Dear colleague,

In the model below, your tin-vacancy node with cooperativity 5 cannot be dark for the coupled spin state when light, cavity and emitter are all resonant. You can reach a reflection zero by opening the port further, which lowers the cooperativity, or, if the cavity is overcoupled, by detuning. Two amplitudes suffice to show this.

\textbf{The model.} Take one mode of the diamond cavity, with frequency $\omega_c$ and annihilation operator $a$. It loses energy at the rate $\kappa_e$ into a single waveguide port and at the rate $\kappa_i>0$ elsewhere, so its full linewidth is $\kappa=\kappa_e+\kappa_i$. Represent the centre by two spin states $\uparrow,\downarrow$ and one excited state $e$. The transition $\uparrow\leftrightarrow e$, of frequency $\omega_a$, couples to the mode with strength $g>0$; the state $\downarrow$ is uncoupled. The population of $e$ decays back to $\uparrow$ at the rate $\gamma$ through channels other than the cavity. I assume the rotating-wave approximation, memoryless baths, no pure dephasing and no spin flips. With $\sigma=|{\uparrow}\rangle\langle e|$,
\begin{equation}
H/\hbar=\omega_c a^\dagger a+\omega_a\sigma^\dagger\sigma+g\,(a^\dagger\sigma+\sigma^\dagger a).
\end{equation}

This Hamiltonian conserves the number of excitations. For spin $\uparrow$, one incident photon therefore reaches two states of the node, $|{\uparrow},1\rangle$ and $|e,0\rangle$, where the number counts cavity photons. Call their amplitudes $u$ and $v$, remove the factor $e^{-i\omega t}$ of the light, and set $\Delta_c=\omega-\omega_c$, $\Delta_a=\omega-\omega_a$. Input--output theory gives
\begin{equation}\label{eq:motion}
\begin{aligned}
\dot u&=(i\Delta_c-\kappa/2)\,u-igv+\sqrt{\kappa_e}\,u_{\rm in},\\
\dot v&=(i\Delta_a-\gamma/2)\,v-igu,\\
u_{\rm out}&=u_{\rm in}-\sqrt{\kappa_e}\,u,
\end{aligned}
\end{equation}
where $|u_{\rm in}|^2$ and $|u_{\rm out}|^2$ are probability fluxes. The sign convention makes the reflection amplitude $r=u_{\rm out}/u_{\rm in}$ tend to $+1$ far from resonance. For spin $\downarrow$, put $g=0$.

\textbf{The solution.} For each frequency component of the photon we set the time derivatives to zero. The second equation gives $v=-igu/(\gamma/2-i\Delta_a)$, and inserting this in the first yields
\begin{equation}\label{eq:r}
r_\uparrow=1-\frac{1+b}{1-ix+C/(1-iy)},\qquad
r_\downarrow=-\frac{b+ix}{1-ix},
\end{equation}
with
\begin{equation}
C=\frac{4g^2}{\kappa\gamma},\quad b=\frac{2\kappa_e}{\kappa}-1,\quad
x=\frac{2\Delta_c}{\kappa},\quad y=\frac{2\Delta_a}{\gamma}.
\end{equation}
The cavity is overcoupled when $b>0$, and $\kappa_i>0$ implies $b<1$. The stationary equations also give the flux balance
\begin{equation}\label{eq:flux}
|u_{\rm in}|^2-|u_{\rm out}|^2=\kappa_i|u|^2+\gamma|v|^2 .
\end{equation}

\textbf{Comparison with the general statement.} For weak resonant light the general statement is
\begin{equation}\label{eq:res}
r_\uparrow=1-\frac{2\kappa_e/\kappa}{1+C},\qquad
r_\uparrow=0\iff C=\frac{2\kappa_e}{\kappa}-1 .
\end{equation}
Equation~\eqref{eq:r} at $x=y=0$ is this formula, obtained for one photon with no expansion in the drive. For coherent light, $\langle a\rangle$ and $\langle\sigma\rangle$ obey Eqs.~\eqref{eq:motion} in place of $u$ and $v$, with the extra term $2ig\langle\sigma^\dagger\sigma a\rangle$ in the second line. Its leading part is a coherence between states with one and two excitations, which is of third order in the input amplitude. To first order, coherent light thus has the same $r$ as the single photon.

The resonant zero requires $C=b$, hence an overcoupled cavity and $C<1$. For $C>1$ we have instead
\begin{equation}
r_\uparrow=\frac{C-b}{1+C}>\frac{C-1}{C+1},
\end{equation}
so at $C=5$ the resonant reflectance $R_\uparrow=|r_\uparrow|^2$ exceeds 0.444, however the linewidth is divided between port and loss.

\textbf{Opening the port.} Define $\Gamma=4g^2/\gamma=C\kappa$. On resonance,
\begin{equation}
r_\uparrow=\frac{\kappa_i+\Gamma-\kappa_e}{\kappa_i+\Gamma+\kappa_e}.
\end{equation}
The emitter adds a loss rate $\Gamma$ to the cavity, and the zero occurs when the port matches the combined loss, $\kappa_e=\kappa_i+\Gamma$. Raising $\kappa_e$ to this value at fixed $g$, $\gamma$ and $\kappa_i$ lowers the cooperativity to $\Gamma/(\Gamma+2\kappa_i)$ and satisfies Eq.~\eqref{eq:res}.

\textbf{Detuning.} Setting $r_\uparrow=0$ in Eq.~\eqref{eq:r} and separating real and imaginary parts gives $C/(1+y^2)=b$ and $x=Cy/(1+y^2)$. The zeros therefore lie at
\begin{equation}\label{eq:zero}
y=\pm\sqrt{C/b-1},\qquad x=by,
\end{equation}
and exist for $0<b\le C$, that is, for $\kappa_i<\kappa_e\le\kappa_i+\Gamma$. The two merge into the resonant zero at $C=b$. At any of them the other spin state has the reflectance
\begin{equation}
R_\downarrow=|r_\downarrow|^2=\frac{bC}{1-b^2+bC}
=\left[1+\frac{4\kappa_i}{\Gamma\,(1-\kappa_i/\kappa_e)}\right]^{-1}.
\end{equation}
At fixed $\Gamma$ and $\kappa_i$ this increases with $\kappa_e$, so it is largest at the resonant zero, where it equals $\Gamma^2/(\Gamma+2\kappa_i)^2$. At every zero $u=u_{\rm in}/\sqrt{\kappa_e}$, and Eq.~\eqref{eq:flux} shows that the emitter dissipates the fraction $1-\kappa_i/\kappa_e$ of the incident flux.

\textbf{Numbers.} With $C=5$, I assume the model parameters $\kappa/2\pi=20$~GHz, $\kappa_e/\kappa=0.75$ and $\gamma/2\pi=0.1$~GHz; the results are those of this model node. Then $g/2\pi=1.58$~GHz, $\kappa_i/2\pi=5$~GHz and $\Gamma/2\pi=100$~GHz. The table takes the upper sign in Eq.~\eqref{eq:zero} and lists frequencies in GHz.

\begin{center}
\begin{tabular}{lcccccc}
Setting & $\kappa_e/2\pi$ & $C$ & $\Delta_c/2\pi$ & $\Delta_a/2\pi$ & $R_\uparrow$ & $R_\downarrow$\\
\hline
Resonant & 15 & 5 & 0 & 0 & 0.5625 & 0.2500\\
Detuned & 15 & 5 & 15 & 0.150 & 0 & 0.7692\\
Port opened & 105 & 0.909 & 0 & 0 & 0 & 0.8264
\end{tabular}
\end{center}

The emitter dissipates the fraction 0.667 of the light at the detuned zero and 0.952 with the port opened. To keep $C=5$, set the cavity $(\Delta_c-\Delta_a)/2\pi=14.85$~GHz below the emitter and the light 150~MHz above the emitter. A photon reflected at that frequency then identifies the spin as $\downarrow$.

Compared with opening the port, detuning darkens $\uparrow$ at a smaller $\kappa_e$ but leaves $\downarrow$ less bright. The figure shows both resonant reflectances, and $R_\downarrow$ at the detuned zero, over the range $\kappa_i<\kappa_e\le\kappa_i+\Gamma$ in which zeros exist, with $\kappa_i/2\pi=5$~GHz and $\Gamma/2\pi=100$~GHz held fixed. The resonant $R_\uparrow$ vanishes only at the right edge, $\kappa_e/2\pi=105$~GHz, where the two curves for $R_\downarrow$ meet at 0.8264; detuning already gives 0.7692 at the model node's 15~GHz.

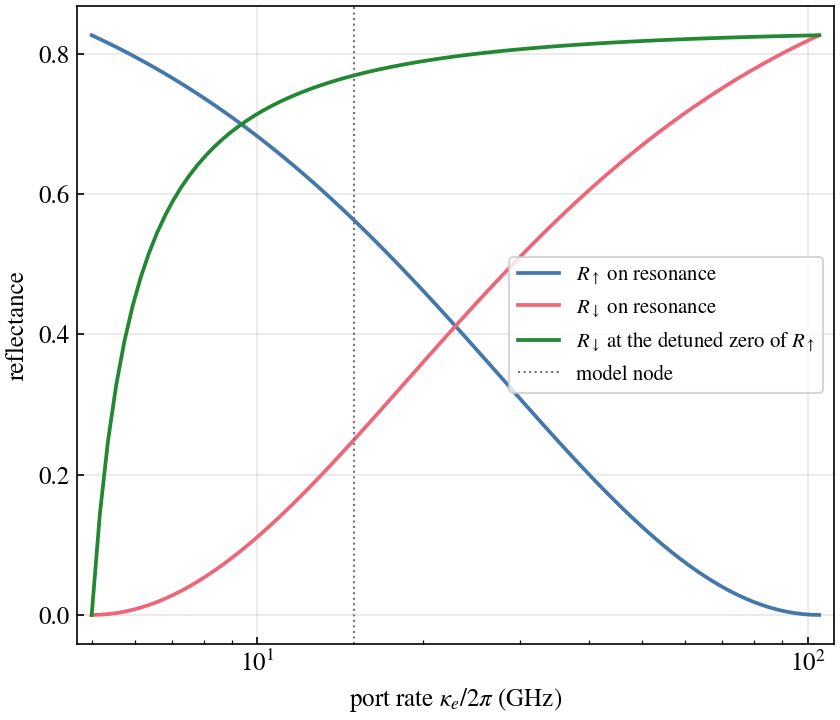

